\section*{Retention limited by read speed in a 3T gain cell}

A three-transistor (3T) gain cell holds a bit as charge on the gate of a storage transistor. A write transistor puts the charge there, and a read switch connects the storage transistor to a bitline, which it discharges if the bit is a one. As the charge leaks away the read current falls, and the bit becomes unreadable when that current can no longer develop the required signal in the time allowed. The retention time therefore depends on the read time.

\subsection*{Model and conventions}

\begin{enumerate}
\item The storage node has a constant capacitance $C$ to ground and no other capacitive coupling. Writing leaves it at $V_0$ for a one and at ground for a zero. A zero stays at ground. A one loses charge through a constant leakage current $I_L$, so its voltage $V$ falls at the rate $r=I_L/C$.
\item The storage transistor is an n-channel device with grounded source and threshold $V_T$, where $0<V_T<V_0$. With the overdrive $w=V-V_T$ and the drain voltage $u$, its current is
\begin{equation}\label{eq:law}
I=\begin{cases}
0, & w\le 0,\\
\tfrac12 Bw^2, & 0<w\le u \quad\text{(saturation)},\\
B\left(wu-\tfrac12u^2\right), & u<w \quad\text{(triode)}.
\end{cases}
\end{equation}
\item The read switch has zero resistance when closed. The bitline has a constant capacitance $C_{BL}$, is precharged to $V_P$ and floats during the read, so that $C_{BL}\,du/dt=-I$.
\item A one is read correctly if the bitline falls by at least the signal $s$ within the read time $t_r$, where $0<s<V_P$. A zero draws no current and leaves the bitline at $V_P$.
\end{enumerate}

The retention time $T$ is the longest wait between the end of the write and the start of a correct read. At every $u$ the current \eqref{eq:law} is a nondecreasing function of $w$, so a larger starting overdrive cannot slow the discharge. A read thus succeeds when the starting overdrive is at least some marginal value $w_m$. A freshly written one has the overdrive $A=V_0-V_T$, and hence
\begin{equation}\label{eq:budget}
T=\frac{A-w_m}{r}.
\end{equation}
A negative value means that even a fresh one cannot be read. Every case below is a calculation of $w_m$.

The setting is a cell with $V_0=0.6$~V and $t_r=20$~ns. The other parameters are assumed: $V_T=0.3$~V, $V_P=0.6$~V, $s=0.1$~V, $B=20\,\mu\mathrm{A/V^2}$, $C_{BL}=40$~fF, $C=1$~fF and $I_L=1$~pA. All numbers on this page belong to this model cell.

\subsection*{Dimensional analysis}

In the equations of motion $C$ and $I_L$ occur as the ratio $r$, the parameters $B$ and $C_{BL}$ as the ratio $B/C_{BL}$, and $V_0$ and $V_T$ as the difference $A$. The problem therefore relates seven quantities, $T$, $t_r$, $r$, $B/C_{BL}$, $s$, $A$ and $V_P$, built from two dimensions, voltage and time. By Buckingham's theorem they form five independent dimensionless groups.

To choose the groups, define the mean current that a read requires and the overdrive that supplies it in saturation:
\begin{equation}\label{eq:v}
I_r=\frac{C_{BL}s}{t_r},\qquad v=\sqrt{\frac{2I_r}{B}}.
\end{equation}
Define also two times,
\begin{equation}\label{eq:times}
t_0=\frac{2C_{BL}s}{BA^2},\qquad T_0=\frac{CA}{I_L}.
\end{equation}
A saturated transistor held at the overdrive $A$ develops the signal in the time $t_0$, and leakage removes that overdrive in the time $T_0$. The retention time then has the form
\begin{equation}\label{eq:groups}
\frac{T}{T_0}=F\!\left(x,\epsilon,\frac{s}{A},\frac{V_P}{A}\right),\qquad
x=\frac{v}{A}=\sqrt{\frac{t_0}{t_r}},\qquad \epsilon=\frac{t_r}{T_0}.
\end{equation}
The group $x$ is the fraction of the initial overdrive that the read demands, and $\epsilon$ is the fraction that leaks away during the read. The model cell has $I_r=200$~nA, $v=141$~mV, $t_0=4.44$~ns and $T_0=300\,\mu$s, so that $x=0.471$ and $\epsilon=6.67 \times 10^{-5}$.

\subsection*{The basic result}

Add two premises: the gate voltage is constant during the read ($\epsilon\to0$), and the marginal read stays in saturation,
\begin{equation}\label{eq:sat}
v\le V_P-s.
\end{equation}
The current is then constant, and the bitline falls by $Bw^2t_r/(2C_{BL})$. Setting this equal to $s$ gives $w_m=v$. The lowest readable node voltage and the retention time are
\begin{equation}\label{eq:Vm}
V_m=V_T+\sqrt{\frac{2C_{BL}s}{Bt_r}},
\end{equation}
\begin{equation}\label{eq:T}
T=\frac{C(V_0-V_m)}{I_L}=T_0(1-x)=T_0\left(1-\sqrt{\frac{t_0}{t_r}}\right).
\end{equation}
Under these premises $F=1-x$, and the other three groups drop out. If $A\le V_P-s$, as in the model cell, condition \eqref{eq:sat} holds wherever $T\ge0$, because $T\ge0$ means $v\le A$.

For the setting, $V_m=0.441$~V and $T=159\,\mu$s. The read requirement takes $47.1$ percent of the time $T_0$ that the node needs to decay to threshold.

\subsection*{Fast and slow reads}

Retention vanishes at the cut-off $t_r=t_0$. Just above it, put $t_r=t_0(1+\eta)$ and expand $(1+\eta)^{-1/2}$:
\begin{equation}\label{eq:fast}
\frac{T}{T_0}=\frac{\eta}{2}-\frac{3\eta^2}{8}+O(\eta^3).
\end{equation}
Retention first grows in proportion to the excess read time. For $t_r\gg t_0$ it approaches $T_0$ with the relative deficit $\sqrt{t_0/t_r}$, so halving the deficit takes a read four times as long. Keeping a fraction $f$ of $T_0$ requires $t_r=t_0/(1-f)^2$. We place the crossover between the two regimes at $f=1/2$, where the read and the leakage receive equal shares of $A$; it lies at $t_r=4t_0=17.8$~ns. Equations \eqref{eq:Vm} and \eqref{eq:T} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$t_r$ (ns) & $x$ & $V_m$ (V) & $T$ ($\mu$s)\\
\hline
$5$ & $0.943$ & $0.583$ & $17.2$\\
$10$ & $0.667$ & $0.500$ & $100$\\
$20$ & $0.471$ & $0.441$ & $159$\\
$50$ & $0.298$ & $0.389$ & $211$\\
$100$ & $0.211$ & $0.363$ & $237$\\
\hline
\end{tabular}
\end{center}

Since $x^2$ is proportional to $C_{BL}s/(Bt_r)$, the same two regimes describe $B$, $C_{BL}$ and $s$ as long as \eqref{eq:sat} holds. Doubling $B$ or halving $C_{BL}$ has the effect of doubling $t_r$. With the other parameters fixed, retention vanishes at $C_{BL}=180$~fF or at $B=4.44\,\mu\mathrm{A/V^2}$. Logarithmic differentiation of \eqref{eq:T} gives
\begin{equation}\label{eq:sens}
\frac{\partial\ln T}{\partial\ln t_r}=\frac{\partial\ln T}{\partial\ln B}
=-\frac{\partial\ln T}{\partial\ln C_{BL}}=-\frac{\partial\ln T}{\partial\ln s}
=\frac{x}{2(1-x)}.
\end{equation}
This exponent is $0.446$ in the setting. It tends to $x/2$ for slow reads and diverges at the cut-off. The exponents of $C$ and $I_L$ are $+1$ and $-1$ at every $x$.

\subsection*{Scaling with voltage}

At fixed $V_T$ and $s$, the retention time is linear in $V_0$ and vanishes at $V_0=V_m$. For $A\gg v$ it is $T_0$ with the relative correction $-v/A$. The crossover $x=1/2$ lies at $V_0=V_T+2v=0.583$~V, below the written level of the setting. The voltage exponents are
\begin{equation}\label{eq:vsens}
\frac{\partial\ln T}{\partial\ln V_0}=\frac{V_0}{A-v},\qquad
\frac{\partial\ln T}{\partial\ln V_T}=-\frac{V_T}{A-v},
\end{equation}
which equal $3.78$ and $-1.89$. Each millivolt lost from the written level, or added to the threshold, costs $1\,\mu$s.

If $V_0$, $V_T$, $V_P$ and $s$ are all multiplied by a factor $\lambda$ at fixed $B$, $C_{BL}$, $r$ and $t_r$, then $A$ becomes $\lambda A$ while $v$ becomes $\sqrt\lambda\,v$. The retention time becomes $T_0(\lambda-x\sqrt\lambda)$, with $T_0$ and $x$ taken before scaling, and vanishes at $\lambda=x^2=0.222$. To keep $x$ unchanged, the read time must grow as $1/\lambda$.

\subsection*{Reads per retention time}

Let $N$ cells share a bitline and be refreshed in turn. Assume that each refresh occupies the time $t_r$, with instantaneous rewriting, and require a full round to fit into the retention time: $Nt_r\le T$. From \eqref{eq:T},
\begin{equation}\label{eq:ratio}
\frac{T}{t_r}=\frac{T_0}{t_0}\,x^2(1-x)\le\frac{4}{27}\,\frac{T_0}{t_0}.
\end{equation}
The derivative of $x^2(1-x)$ is $x(2-3x)$, so the maximum lies at $x=2/3$, or $t_r=9t_0/4=10$~ns. There the exponent \eqref{eq:sens} equals one: a longer read gains retention in the same proportion as it lengthens the round. The maximum ratio is $10000$, against $7930$ in the setting.

Now let $C_{BL}$ be proportional to $N$, and assume that the model value belongs to $N_0=200$ cells. Then $t_0$ is replaced by $t_0N/N_0$ in \eqref{eq:ratio}, and the refresh requirement can be met for
\begin{equation}\label{eq:N}
N\le\sqrt{\frac{4N_0T_0}{27\,t_0}}=1414.
\end{equation}
The bound is reached at a read time of $70.7$~ns. It scales as $A^{3/2}I_L^{-1/2}$, so doubling the bitline length at this limit requires a quarter of the leakage.

\subsection*{Small and large leakage}

This section and the next three each relax one premise of the basic result and keep the others. First let the gate fall during the read, by $\delta=rt_r=\epsilon A$, with the starting overdrive $w\le V_P-s$ so that the transistor does not enter the triode branch. The marginal read must remove the charge $C_{BL}s$, which means
\begin{equation}\label{eq:droopint}
\frac{1}{t_r}\int_0^{t_r}\bigl[\max(w_m-rt,0)\bigr]^2\,dt=v^2.
\end{equation}
If $w_m\ge\delta$, the transistor conducts throughout and the left side is $(w_m-\delta/2)^2+\delta^2/12$. If $w_m<\delta$, it turns off before the read ends and the left side is $w_m^3/(3\delta)$. Solving each case gives
\begin{equation}\label{eq:droop}
w_m=\begin{cases}
\delta/2+\sqrt{v^2-\delta^2/12}, & \delta\le\sqrt3\,v,\\
(3v^2\delta)^{1/3}, & \delta\ge\sqrt3\,v.
\end{cases}
\end{equation}
The branches meet at $w_m=\delta=\sqrt3\,v$. For small leakage, expanding the square root and using \eqref{eq:budget} gives
\begin{equation}\label{eq:smallleak}
\frac{T}{T_0}=1-x-\frac{\epsilon}{2}+\frac{\epsilon^2}{24x}+O\!\left(\frac{\epsilon^4}{x^3}\right).
\end{equation}
The leading correction to $T$ is $-t_r/2$: to first order, the overdrive must equal $v$ at the middle of the read. In the setting $\delta=20\,\mu$V, and $T$ is shortened by $10.0$~ns.

On the second branch $x^2\epsilon=t_0/T_0$, so the read time cancels:
\begin{equation}\label{eq:plateau}
T=T_0\left[1-\left(\frac{3t_0}{T_0}\right)^{1/3}\right].
\end{equation}
Waiting longer for the signal gains nothing once the transistor has turned off. The crossover $\delta=\sqrt3\,v$ is reached at the read time
\begin{equation}\label{eq:td}
t_d=(3t_0T_0^2)^{1/3}=10.6\,\mu\mathrm{s},
\end{equation}
beyond which $T$ stays at $289\,\mu$s. At the read time of the setting, the same crossover is reached by raising the leakage to $I_L=\sqrt3\,Cv/t_r=12.2$~nA. Equation \eqref{eq:plateau} vanishes at $T_0=3t_0$, that is at $I_L=CA/(3t_0)=22.5$~nA. This zero lies on the second branch if $t_r\ge3t_0$, which the setting satisfies. Since the leakage enters through $r$, a small $C$ acts as a large $I_L$.

\subsection*{Small and large signal}

Write $u_f=V_P-s$ for the final bitline voltage and $\kappa=2C_{BL}/(Bt_r)$, so that $v^2=\kappa s$. For small $s$ the loss of retention grows as $\sqrt s$. Condition \eqref{eq:sat} becomes an equality when $\kappa s=(V_P-s)^2$, whose root below $V_P$ is
\begin{equation}\label{eq:sc}
s_c=V_P+\frac{\kappa}{2}-\sqrt{\kappa V_P+\frac{\kappa^2}{4}}.
\end{equation}
The model has $\kappa=0.200$~V and $s_c=0.339$~V, which exceeds the assumed signal.

For $s>s_c$ and $u_f<w_m\le V_P$, the bitline falls in saturation from $V_P$ to $w_m$ and in the triode branch from $w_m$ to $u_f$. The triode part follows from
\begin{equation}\label{eq:prim}
\int\frac{du}{wu-u^2/2}=\frac1w\ln\frac{u}{2w-u}.
\end{equation}
With $z=1-u_f/w_m$, the two parts last $2C_{BL}(V_P-w_m)/(Bw_m^2)$ and $2C_{BL}\,\mathrm{artanh}(z)/(Bw_m)$. Equating their sum to $t_r$ and using $V_P-w_m=s-w_mz$ gives
\begin{equation}\label{eq:mixed}
w_m^2=\kappa\left[s+w_m(\mathrm{artanh}\,z-z)\right].
\end{equation}
Because $\mathrm{artanh}\,z-z=z^3/3+O(z^5)$, the correction sets in at third order:
\begin{equation}\label{eq:cubic}
w_m\simeq v\left(1+\frac{v z_0^3}{6s}\right),\qquad z_0=1-\frac{u_f}{v}\ll1.
\end{equation}
The largest signal that a fresh cell can deliver follows from \eqref{eq:mixed} with $w_m=A$. For $0\le V_P-A\le A^2/\kappa$ it is
\begin{equation}\label{eq:smax}
s_{\max}=V_P-A+A\tanh\!\left(\frac{A}{\kappa}-\frac{V_P-A}{A}\right).
\end{equation}
This is $0.439$~V in the model, against $A^2/\kappa=0.450$~V from the saturated law continued past its range.

If $w_m\ge V_P$, which is compatible with $T\ge0$ when $A\ge V_P$, the whole read takes place in the triode branch, and \eqref{eq:prim} gives
\begin{equation}\label{eq:triode}
t_r=\frac{C_{BL}}{Bw_m}\left[L+\ln\frac{2w_m-u_f}{2w_m-V_P}\right],\qquad L=\ln\frac{V_P}{u_f}.
\end{equation}
For $w_m\gg V_P$ the second term in the bracket tends to $s/(2w_m)$, and
\begin{equation}\label{eq:deep}
w_m\simeq\frac{C_{BL}L}{Bt_r}+\frac{s}{2L}.
\end{equation}
The required overdrive then scales as $t_r^{-1}$ instead of $t_r^{-1/2}$.

\subsection*{Strong and weak read switch}

Give the closed switch a constant resistance $R$, with the assumed value $50\,\mathrm{k}\Omega$. This adds the group $\rho=RBA=0.300$. Its effect depends on where the switch sits.

\paragraph{Switch between bitline and drain.} The switch lowers the drain voltage by $IR$, which leaves a saturated current unchanged. Equations \eqref{eq:Vm} and \eqref{eq:T} therefore hold as they stand if $V_P-s-I_rR\ge v$, that is for
\begin{equation}\label{eq:Rd}
R\le R_d=\frac{V_P-s-v}{I_r}=1.79\,\mathrm{M}\Omega.
\end{equation}
This inequality defines a strong switch, and the assumed value meets it. In the opposite regime, the current cannot exceed the bitline voltage divided by $R$, so the read takes at least $RC_{BL}L$. No stored voltage is readable once $R$ exceeds $t_r/(C_{BL}L)=2.74\,\mathrm{M}\Omega$.

\paragraph{Switch between source and ground.} The switch now raises the source by $IR$, and the saturated current obeys $I=\tfrac12B(w-IR)^2$. The saturation condition remains $w\le u$, since gate and drain voltages are reduced by the same amount. The current is constant and must equal $I_r$, so for $w_m\le V_P-s$
\begin{equation}\label{eq:source}
w_m=v+RI_r,\qquad \frac{T}{T_0}=1-x-\frac{\rho x^2}{2}.
\end{equation}
The added term is $10$~mV in the model and shortens $T$ by $10\,\mu$s. It scales as $t_r^{-1}$ and equals $v$ at $R=v/I_r=707\,\mathrm{k}\Omega$. At this crossover $w_m=4/(RB)$, so a regime with positive retention in which the switch term dominates requires $\rho>4$.

Setting $T=0$ in \eqref{eq:source} gives $1/x=(1+\sqrt{1+2\rho})/2$. For $A\le V_P-s$ the cut-off therefore moves from $t_0$ to
\begin{equation}\label{eq:tmin}
t_{\min}=\frac{t_0}{2}\left(1+\rho+\sqrt{1+2\rho}\right)\simeq
\begin{cases}
t_0\left(1+\rho-\rho^2/4\right), & \rho\ll1,\\[4pt]
\dfrac{RC_{BL}s}{A}\left(1+\sqrt{2/\rho}\right), & \rho\gg1.
\end{cases}
\end{equation}
The model gives $t_{\min}=5.70$~ns. At large $\rho$ the leading term is independent of $B$.

\subsection*{Large and small overdrive}

To include conduction below threshold, replace \eqref{eq:law} by the assumed smooth law
\begin{equation}\label{eq:tail}
I=\frac{B}{2}U^2\left[\ln\left(1+e^{w/U}\right)\right]^2,\qquad U=\frac{2nk_B\Theta}{q},
\end{equation}
taken to be independent of $u$ over the swing. Here $\Theta$ is the temperature, $k_B$ Boltzmann's constant, $q$ the elementary charge and $n$ a slope factor. The law tends to $Bw^2/2$ for $w\gg U$ and is proportional to $e^{qw/(nk_B\Theta)}$ for $w\ll-U$. It adds the group $U/A$. The assumed values $n=1.3$ and $\Theta=300$~K give $U=67.2$~mV.

We keep $s$ as the required fall from $V_P$, and take $\delta\ll U$ and $V_T+w_m>0$. A zero, with $w=-V_T$, now lowers the bitline too, by $2.97\,\mu$V in the setting. Putting $I=I_r$ in \eqref{eq:tail} gives $U\ln(1+e^{w_m/U})=v$, and so
\begin{equation}\label{eq:wtail}
w_m=U\ln\left(e^{v/U}-1\right)\simeq
\begin{cases}
v-Ue^{-v/U}, & v\gg U,\\
U\ln(v/U)+v/2, & v\ll U.
\end{cases}
\end{equation}
For $v\gg U$ the basic result returns with an exponentially small gain in retention. The setting has $v/U=2.10$, and the unexpanded formula gives $w_m=133$~mV and $T=167\,\mu$s.

The marginal node voltage crosses the threshold when $v=U\ln2$, at the read time
\begin{equation}\label{eq:tU}
t_U=t_0\left(\frac{A}{U\ln2}\right)^2=184\,\mathrm{ns}.
\end{equation}
For $t_r\gg t_U$, the second line of \eqref{eq:wtail} gives
\begin{equation}\label{eq:log}
T\simeq\frac1r\left[A+\frac U2\ln\frac{t_rU^2}{t_0A^2}-\frac v2\right].
\end{equation}
Retention then exceeds $T_0$, and its leading term grows by $U/(2r)=33.6\,\mu$s for each factor $e$ in read time. Since $t_U<t_d$ in the model, a cell that obeys \eqref{eq:tail} passes this crossover before the read time at which the square law reaches its plateau \eqref{eq:plateau}.

\subsection*{Position of the setting}

The table lists each change to the basic value $T=159\,\mu$s, taken separately, and the crossover of the corresponding parameter with the others held fixed.

\begin{center}
\begin{tabular}{lll}
\hline
Effect & Change in $T$ & Crossover\\
\hline
Leakage during the read & $-10.0$ ns & $I_L=12.2$ nA\\
Triode branch & none & $s=0.339$ V\\
Switch at the drain & none & $R=1.79\,\mathrm{M}\Omega$\\
Switch at the source & $-10\,\mu$s & $R=707\,\mathrm{k}\Omega$\\
Conduction below threshold & $+8.74\,\mu$s & $t_r=184$ ns\\
\hline
\end{tabular}
\end{center}

Each change is smaller than a tenth of $T$, and each is smaller than the $T_0x=141\,\mu$s that the finite read time costs in \eqref{eq:T}. The read time of $20$~ns lies between $4t_0$ and $t_U$: in the basic result \eqref{eq:T} the model cell keeps more than half of $T_0$, and its marginal read takes place above threshold.

The basic result \eqref{eq:T} is compared in the figure with the retention times for a switch at the source ($R=50\,\mathrm{k}\Omega$) and for conduction below threshold ($U=67.2$~mV), as $t_r$ varies with the other parameters of the setting fixed and negative values are drawn as zero. The switch matters most for fast reads, where it moves the cut-off from $4.44$~ns to $5.70$~ns. Conduction below threshold matters for slow reads: the basic result passes $T_0/2$ at $4t_0$ and stays below $T_0$, whereas the subthreshold curve crosses $T_0$ at $t_U=184$~ns and keeps rising.

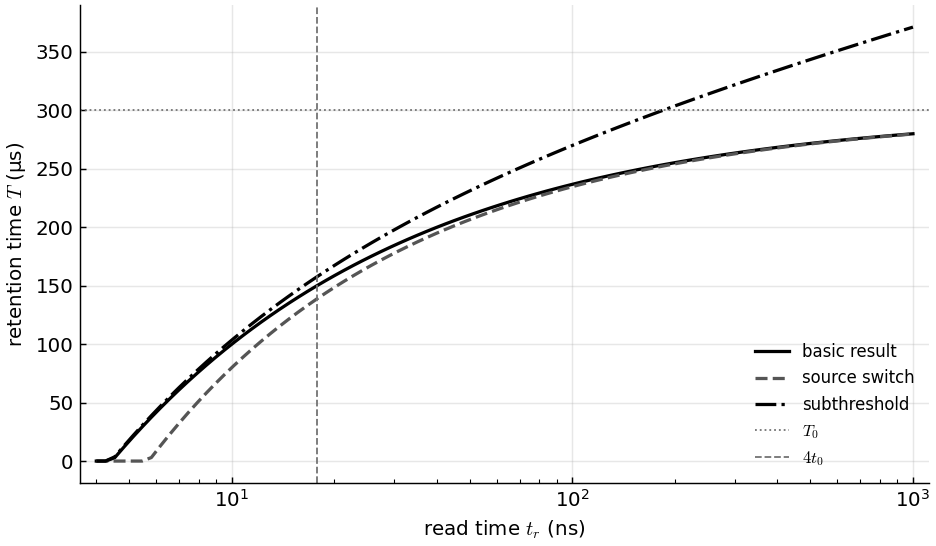

